\section*{Overetch below a partly crystalline film}

\subsection*{Model and conventions}

I consider a hafnium oxide film, HfO$_2$, of thickness $h=10$~nm on an alumina underlayer, Al$_2$O$_3$. The film contains monoclinic grains and amorphous regions side by side. One cycle consists of a fluorination exposure and a ligand-exchange exposure, and it removes a thickness that depends on the material at the surface. I write $c$ for the thickness removed per cycle from the crystalline regions, $a$ for the amorphous regions and $s$ for the underlayer.

The depth $z$ is counted downward from the initial film surface, so the interface with the underlayer lies at $z=h$. The recess $d$ is the depth of the underlayer surface below this interface. The cycle number $n$ is treated as a real number, and I return to whole cycles further down.

My premises are these.
\begin{enumerate}
\item Each region is a column with vertical boundaries that reaches from the film surface to the interface. Both of these planes are flat at the start.
\item Each column is removed through its top surface. Side walls are not attacked, and the underlayer is not etched sideways beneath a grain.
\item The amounts $c$, $a$ and $s$ are positive constants with $c<a$, and $s$ is the same below both kinds of region.
\item A fraction of a cycle removes the same fraction of the amount per cycle. If a column loses its last film material within a cycle, the rest of that cycle acts on the underlayer.
\item The underlayer is thicker than the recess.
\end{enumerate}

For numbers I use a model system with assumed amounts $c=0.03$~nm, $a=0.06$~nm and $s=0.04$~nm per cycle, and an assumed underlayer thickness of 20~nm. The numerical results below belong to this model.

The claim to be derived has two parts. The film is cleared everywhere after
\begin{equation}
n_c=\frac{h}{c}
\label{eq:clear}
\end{equation}
cycles, and at that moment the underlayer below the former amorphous regions is recessed by
\begin{equation}
d=s\,h\left(\frac{1}{c}-\frac{1}{a}\right).
\label{eq:recess}
\end{equation}

\subsection*{First derivation: the cycle cost of depth}

Here I take depth as the independent variable and ask how many cycles a column needs to reach it. Let a surface lie in a material that loses $r$ per cycle. By premise 4 a small number $\mathrm{d}n$ of cycles lowers it by $\mathrm{d}z=r\,\mathrm{d}n$. A slice of thickness $\mathrm{d}z$ therefore costs $\mathrm{d}z/r$ cycles, and the cost of reaching depth $z$ is
\begin{equation}
\nu(z)=\int_0^z\frac{\mathrm{d}z'}{r(z')} .
\label{eq:cost}
\end{equation}

In a crystalline column $r=c$ down to the interface and $r=s$ below it. The integral gives
\begin{equation}
\nu_{\mathrm{cr}}(z)=
\begin{cases}
z/c, & z\le h,\\
h/c+(z-h)/s, & z>h.
\end{cases}
\end{equation}
In an amorphous column $a$ takes the place of $c$:
\begin{equation}
\nu_{\mathrm{am}}(z)=
\begin{cases}
z/a, & z\le h,\\
h/a+(z-h)/s, & z>h.
\end{cases}
\end{equation}

The two kinds of column reach the interface after $\nu_{\mathrm{cr}}(h)=h/c$ and $\nu_{\mathrm{am}}(h)=h/a$ cycles. The film is gone everywhere when the later of the two events has happened. Since $c<a$, the later one is $h/c$, which is Eq.~\eqref{eq:clear}.

Now I look for the depth $Z$ of the surface in the amorphous columns at this count. It satisfies $\nu_{\mathrm{am}}(Z)=h/c$. The function $\nu_{\mathrm{am}}$ increases strictly with depth, because its integrand is positive, so there is one solution. At the interface its value $h/a$ is still smaller than $h/c$, so the solution lies below the interface and the second branch applies:
\begin{equation}
\frac{h}{a}+\frac{Z-h}{s}=\frac{h}{c}.
\end{equation}
Solving for $d=Z-h$ gives
\begin{equation}
d=s\left(\frac{h}{c}-\frac{h}{a}\right),
\end{equation}
which is Eq.~\eqref{eq:recess}.

In the model the amorphous columns reach the interface after 167 cycles and the crystalline ones after 333 cycles. The underlayer below the amorphous regions is exposed for the difference, 167 cycles, and is recessed by $d=6.67$~nm. This is less than the assumed underlayer thickness, as premise 5 requires.

\subsection*{Second derivation: the balance of the surface step}

Here I take the cycle number as the independent variable and follow one quantity, the height step between the two kinds of region,
\begin{equation}
\Delta(n)=z_{\mathrm{am}}(n)-z_{\mathrm{cr}}(n).
\end{equation}
It is positive when the surface in the amorphous columns lies deeper. Its growth per cycle is the difference of the two removal amounts. The process has two stages before the film is cleared.

\paragraph{Stage I: film in both kinds of column.} The step starts from zero and obeys
\begin{equation}
\frac{\mathrm{d}\Delta}{\mathrm{d}n}=a-c .
\end{equation}
The stage ends when the amorphous film is used up, after $h/a$ cycles. The crystalline columns have then lost $c\,h/a$, and a thickness
\begin{equation}
R=h-\frac{c\,h}{a}=h\left(1-\frac{c}{a}\right)
\label{eq:rest}
\end{equation}
remains. The step at this moment is $(a-c)h/a$, which is equal to $R$. This agrees with the geometry: the amorphous columns end at the interface, and the grains stand above it by their remaining thickness.

\paragraph{Stage II: underlayer beside film.} The exposed underlayer loses $s$ per cycle while the grains lose $c$, so
\begin{equation}
\frac{\mathrm{d}\Delta}{\mathrm{d}n}=s-c .
\end{equation}
The stage lasts until the remaining thickness $R$ is gone, which takes $R/c$ cycles. The total count up to clearing is
\begin{equation}
\frac{h}{a}+\frac{R}{c}
=\frac{h}{a}+\frac{h}{c}-\frac{h}{a}
=\frac{h}{c},
\end{equation}
and Eq.~\eqref{eq:clear} is recovered. The step at the end of the stage is
\begin{equation}
\Delta=R+(s-c)\frac{R}{c}=\frac{s}{c}\,R .
\label{eq:stepend}
\end{equation}
At this moment the surface in the crystalline columns lies at the interface. The step is therefore the recess itself. With $R$ from Eq.~\eqref{eq:rest},
\begin{equation}
d=\frac{s}{c}\,h\left(1-\frac{c}{a}\right)
=s\,h\left(\frac{1}{c}-\frac{1}{a}\right),
\end{equation}
which is Eq.~\eqref{eq:recess} again.

In the model the grains stand $R=5$~nm high when the amorphous regions have cleared. The factor $s/c$ is 1.33, and their product gives the recess of 6.67~nm. Since $s>c$ here, the step grows during stage II. For $s<c$ it would shrink, but by Eq.~\eqref{eq:stepend} it would remain positive at the end.

\subsection*{Consequences and checks}

\paragraph{Limits.} If $a$ approaches $c$, both kinds of column clear together and $d$ goes to zero. If $a$ grows without bound at fixed $c$, the amorphous regions vanish at the start and the underlayer is exposed for all $h/c$ cycles. Equation~\eqref{eq:recess} then gives $d=s\,h/c$, as it must.

\paragraph{Further cycles.} After clearing, both surfaces lie in the underlayer and both sink by $s$ per cycle. The step stays at $d$, while the recess below the amorphous regions continues to grow. Equation~\eqref{eq:recess} thus has two readings: it is the recess at the moment of clearing, and it is the height step left in the underlayer at any later count before the underlayer is pierced.

The cycle number $n$ is varied at fixed $h=10$~nm, $c=0.03$~nm, $a=0.06$~nm and $s=0.04$~nm, and the depth $z$ of the surface is plotted for both kinds of column, with greater depth higher on the axis. The gap between the curves widens until the crystalline columns reach the interface at $n_c$, where it equals the recess $d=6.67$~nm. From there on the curves run parallel.

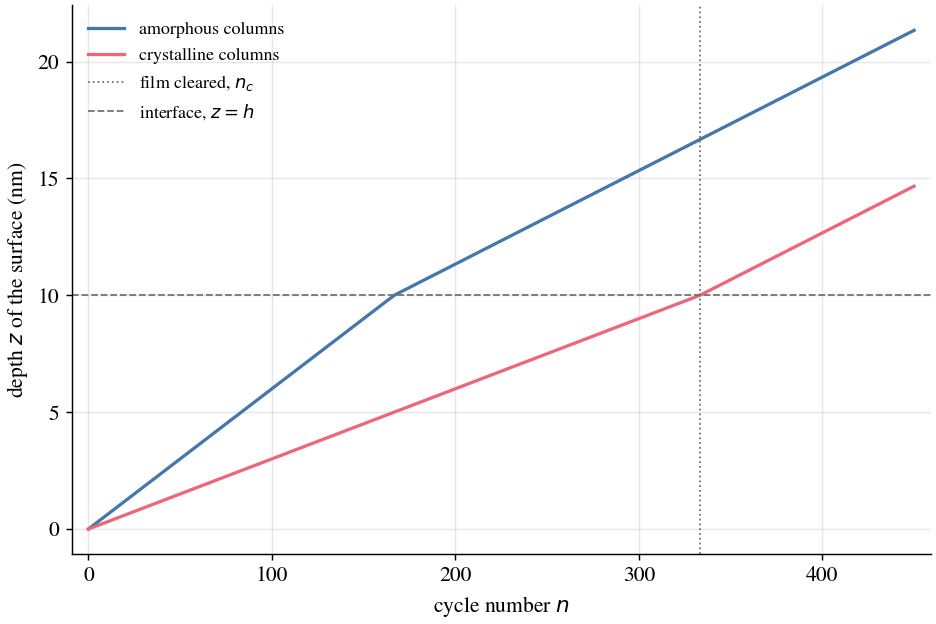

\paragraph{Whole cycles.} A process that stops after a whole number of cycles needs $N_c=\lceil h/c\rceil$ of them, where the brackets denote rounding up. At that point the recesses below the amorphous and crystalline regions are
\begin{equation}
d_{\mathrm{am}}=s\left(N_c-\frac{h}{a}\right),\qquad
d_{\mathrm{cr}}=s\left(N_c-\frac{h}{c}\right).
\end{equation}
Their difference is $d$. In the model $N_c=334$, with $d_{\mathrm{am}}=6.69$~nm and $d_{\mathrm{cr}}=0.0267$~nm.

I can also replace the second half of premise 4 by another rule: the cycle that removes the last film material of a column leaves the underlayer there untouched. With $N_a=\lceil h/a\rceil$ the recess after $N_c$ cycles becomes $d'=s(N_c-N_a)$. Rounding up adds to each count an amount of at least zero and less than one. The two additions enter $d'$ with opposite signs, hence
\begin{equation}
|d'-d|<s .
\end{equation}
The choice of rule shifts the recess by less than one cycle's removal of underlayer. In the model $d'=6.68$~nm.

\paragraph{A recess budget.} If the recess at clearing may not exceed $d_{\max}$, Eq.~\eqref{eq:recess} requires
\begin{equation}
s\le\frac{d_{\max}}{h\,(1/c-1/a)} .
\end{equation}
For $d_{\max}=1$~nm and the assumed $c$ and $a$, the underlayer may lose at most 0.00600~nm per cycle. The assumed $s$ exceeds this bound, so the model process misses the budget.

\subsection*{What each route assumes}

Both routes use the column geometry, removal through the top surface, a uniform underlayer of sufficient thickness, and grains that clear last. They differ in what they ask of the amounts per cycle.

\paragraph{The cost route.} Equation~\eqref{eq:cost} needs an amount per cycle that is fixed by the depth reached and does not depend on how many cycles have passed. It does not need constant amounts within the film. For depth-dependent $c(z)$ and $a(z)$ the same argument gives
\begin{equation}
n_c=\int_0^h\frac{\mathrm{d}z}{c(z)},\qquad
d=s\int_0^h\left[\frac{1}{c(z)}-\frac{1}{a(z)}\right]\mathrm{d}z,
\label{eq:profile}
\end{equation}
provided that the second integral is positive, so that the grains clear last. As an example I keep $a$ constant and let the crystalline amount rise as $c(z)=c\,(1+qz/h)$ with an assumed $q=0.2$. Then
\begin{equation}
n_c=\frac{h}{c}\,\frac{\ln(1+q)}{q} .
\end{equation}
The model film clears after 304 cycles, and the recess is 5.49~nm.

\paragraph{The step route.} The stage balance needs amounts that are uniform within each material. It does not need them to stay constant from cycle to cycle, as long as they drift in common. Let all three amounts be multiplied by the same positive factor $f(n)$. Stage I ends when $a\int f\,\mathrm{d}n=h$, and the step is then
\begin{equation}
(a-c)\int_{\mathrm{I}} f\,\mathrm{d}n=(a-c)\frac{h}{a}=R .
\end{equation}
Stage II ends when $c\int f\,\mathrm{d}n=R$, and it adds $(s-c)R/c$ to the step. The sum is $sR/c$ as before. A common drift leaves the recess at clearing unchanged, and the clearing count is the solution of
\begin{equation}
\int_0^{n_c} f(n)\,\mathrm{d}n=\frac{h}{c},
\end{equation}
provided that the integral reaches this value. For $f=1+pn$ with an assumed $p=0.001$ per cycle, the model film clears after 291 cycles, and the recess is still 6.67~nm.

\paragraph{Where they meet.} Constant $c$, $a$ and $s$ satisfy both sets of conditions, and there the two routes give the same clearing count and the same recess. A depth profile can change the recess, as Eq.~\eqref{eq:profile} shows. A common drift in cycle number can change the count but leaves the recess at clearing as it was.